## Friction torque on a rotating wafer: limits and scaling

### Model and dimensionless group

A wafer of radius $R$ and area $A=\pi R^2$ turns at angular velocity $\Omega_c$ about its centre, which lies at a fixed distance $d$ from the platen axis. The platen turns at $\Omega_p>0$, and counterclockwise is positive. The pressure $p$ and the Coulomb coefficient $\mu$ are uniform and independent of speed. Define

$$D=\Omega_p-\Omega_c,\qquad V_0=\Omega_p d .$$

With the origin at the wafer centre and $x$ pointing away from the platen axis, the pad velocity relative to the wafer is

$$\mathbf u=\Omega_p(-y,\,d+x)-\Omega_c(-y,\,x)=(-Dy,\;V_0+Dx).$$

The pad exerts the traction $\mu p\,\mathbf u/|\mathbf u|$ on the wafer. Its torque $M$ about the wafer centre and the total friction power $P$ are

$$M=\mu p\int\frac{V_0x+Dr^2}{|\mathbf u|}\,dA,\qquad P=\mu p\int|\mathbf u|\,dA .$$

The quantities $\mu p$, $R$, $V_0$ and $D$ contain three independent dimensions, so one group remains:

$$s=\frac{DR}{V_0}=\left(1-\frac{\Omega_c}{\Omega_p}\right)\frac Rd,\qquad M=\mu pAR\,m(s),\qquad P=\mu pAV_0\,f(s).$$

With $\rho=r/R$ and $w=\sqrt{1+2s\rho\cos\theta+s^2\rho^2}$,

$$f=\frac1\pi\int_0^1\!\!\int_0^{2\pi}w\,\rho\,d\theta\,d\rho,\qquad m=\frac1\pi\int_0^1\!\!\int_0^{2\pi}\frac{\rho\cos\theta+s\rho^2}{w}\,\rho\,d\theta\,d\rho .$$

Since $\partial w/\partial s=(\rho\cos\theta+s\rho^2)/w$, it follows that $m=f'(s)$. The reflection $x\to-x$ is equivalent to $s\to-s$, so $f$ is even and $m$ is odd.

### Small mismatch

For $|s|<1$ write $w=|1+z|$ with $z=s\rho e^{i\theta}$. Expanding $(1+z)^{1/2}(1+\bar z)^{1/2}$ and averaging over $\theta$ leaves the terms with equal powers of $z$ and $\bar z$. The disc average of $\rho^{2n}$ is $1/(n+1)$, hence

$$f=\sum_{n=0}^{\infty}\binom{1/2}{n}^{2}\frac{s^{2n}}{n+1}=1+\frac{s^2}{8}+\frac{s^4}{192}+\dots,\qquad m=\frac s4+\frac{s^3}{48}+\dots$$

To leading order in the mismatch,

$$\boxed{M=\frac{\mu pA\,D R^2}{4V_0},\qquad P=\mu pAV_0\left[1+\frac{D^2R^2}{8V_0^2}\right]}$$

The torque is linear in $D$, whereas the power changes at second order. The leading relative correction to the linear torque is $s^2/12$.

### Large mismatch

For $s>1$ the slip vanishes at a point inside the wafer, at $x=-aR$ with $a=1/s$. The slip field is a rotation at rate $D$ about this point. In polar coordinates centred there, the wafer edge lies at distance $R\ell$, where

$$\ell(\varphi)=a\cos\varphi+\sqrt{1-a^2\sin^2\varphi}.$$

Radial integration gives

$$f=\frac{s}{\pi}\int_0^{2\pi}\frac{\ell^3}{3}\,d\varphi,\qquad m=\frac1\pi\int_0^{2\pi}\left(\frac{\ell^3}{3}-\frac{a\cos\varphi\,\ell^2}{2}\right)d\varphi .$$

Expanding in $a$ and using parity for negative $s$,

$$f=\frac{2|s|}{3}+\frac1{2|s|}+\dots,\qquad m=\operatorname{sgn}(s)\left[\frac23-\frac1{2s^2}+\dots\right].$$

The torque saturates at $\tfrac23\mu pAR$ in magnitude.

### Regimes of each parameter

Both $M$ and $P$ are proportional to $\mu$ and to $p$ at every $s$. The other parameters are varied one at a time, with $D\ne0$ in the rows for $R$ and $d$.

| Limit | Torque with leading correction |
|---|---|
| $\Omega_c\to\Omega_p$ | $\mu pAR\,(s/4)(1+s^2/12)$ |
| $\lvert\Omega_c\rvert\to\infty$ | $-\operatorname{sgn}(\Omega_c)\,\tfrac23\mu pAR\,[1-3/(4s^2)]$ |
| $\Omega_p\to0$, $\Omega_c\ne0$ | $-\operatorname{sgn}(\Omega_c)\,\tfrac23\mu pAR\,[1-\tfrac34(\Omega_pd/\Omega_cR)^2]$ |
| $\Omega_p\to\infty$, $R<d$ | $\mu pAR\,[m(R/d)-(\Omega_c/\Omega_p)(R/d)\,m'(R/d)]$ |
| $R\to0$ | $\pi\mu p\,DR^4/(4V_0)\,(1+s^2/12)$ |
| $R\to\infty$ | $\operatorname{sgn}(D)\,\tfrac{2\pi}{3}\mu pR^3\,[1-3/(4s^2)]$ |
| $d\to\infty$ | $\mu pA\,DR^2/(4\Omega_pd)\,(1+s^2/12)$ |
| $d\to0$ | $\operatorname{sgn}(D)\,\tfrac23\mu pAR\,[1-3/(4s^2)]$ |

### Crossovers

Equating the leading torque forms, $|s|/4=2/3$, gives $|s|=8/3$. For the power, $1=2|s|/3$ gives $|s|=3/2$. The zero-slip point reaches the wafer edge at $|s|=1$, where $\ell=\cos\varphi+|\cos\varphi|$ and

$$m(1)=\frac1\pi\int_{-\pi/2}^{\pi/2}\frac23\cos^3\varphi\,d\varphi=\frac{8}{9\pi}.$$

All coefficients in the small-$s$ series are positive, so $m/s$ grows with $s$ up to this point. For $0<|s|\le1$ the true torque therefore exceeds the linear form by at most a fraction $32/(9\pi)-1$, or 13.2 percent.

The scaled torque first rises slightly above the linear form, then bends below it and approaches the saturated value $2/3$ from below. The plot shows $m(s)$ for positive $s$ with both leading forms, which meet at $s=8/3$. Since $m$ depends on $s$ alone, no other parameter has to be fixed.

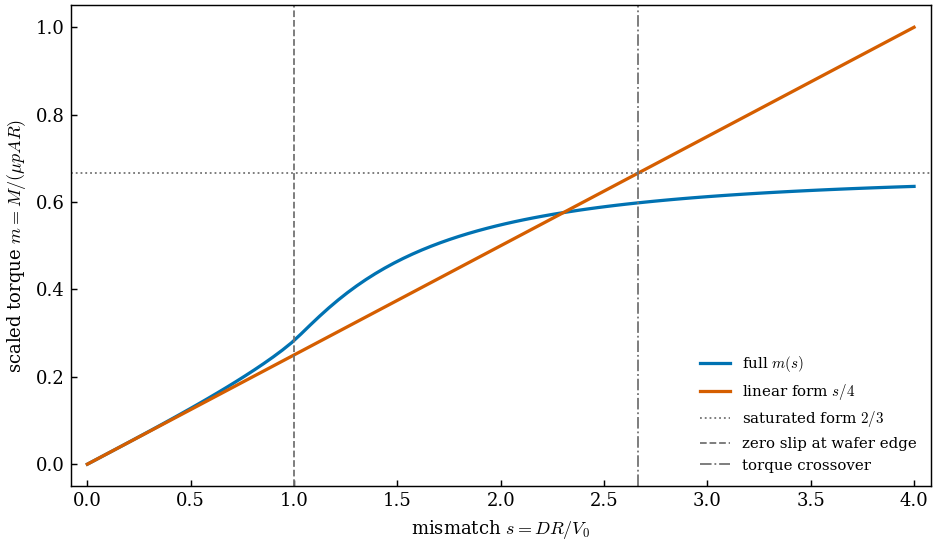

### Numbers for a shallow trench isolation wafer

Consider a wafer of diameter 300 mm polished with ceria slurry at $p=$ 20 kPa and $d=$ 200 mm. The friction coefficient is assumed to be $\mu=$ 0.3, so the forces and powers below belong to the model. Rotation rates are in revolutions per second. The torque and power come from the integrals for $m$ and $f$; the limiting torque is the linear form in the first two rows and the saturated form in the third.

| Case | Platen rate | Carrier rate | $s$ | $M$ (N m) | Limiting $M$ (N m) | $P$ (W) |
|---|---|---|---|---|---|---|
| Near-matched | 1.5 | 1.4 | 0.0500 | 0.795 | 0.795 | 800 |
| Carrier stopped | 1.5 | 0 | 0.750 | 12.6 | 11.9 | 857 |
| Slow platen | 0.1 | 1.4 | −9.75 | −42.1 | −42.4 | 349 |

In the near-matched case the relative torque correction $s^2/12$ is 2.08 × 10⁻⁴. With the carrier held at 1.4 revolutions per second, the torque crossover $s=-8/3$ occurs at the platen rate

$$\frac{\Omega_p}{2\pi}=\frac{\Omega_c/2\pi}{1+8d/(3R)},$$

which is 0.307 revolutions per second. The slow-platen case lies below this rate, and its negative torque opposes the carrier's rotation.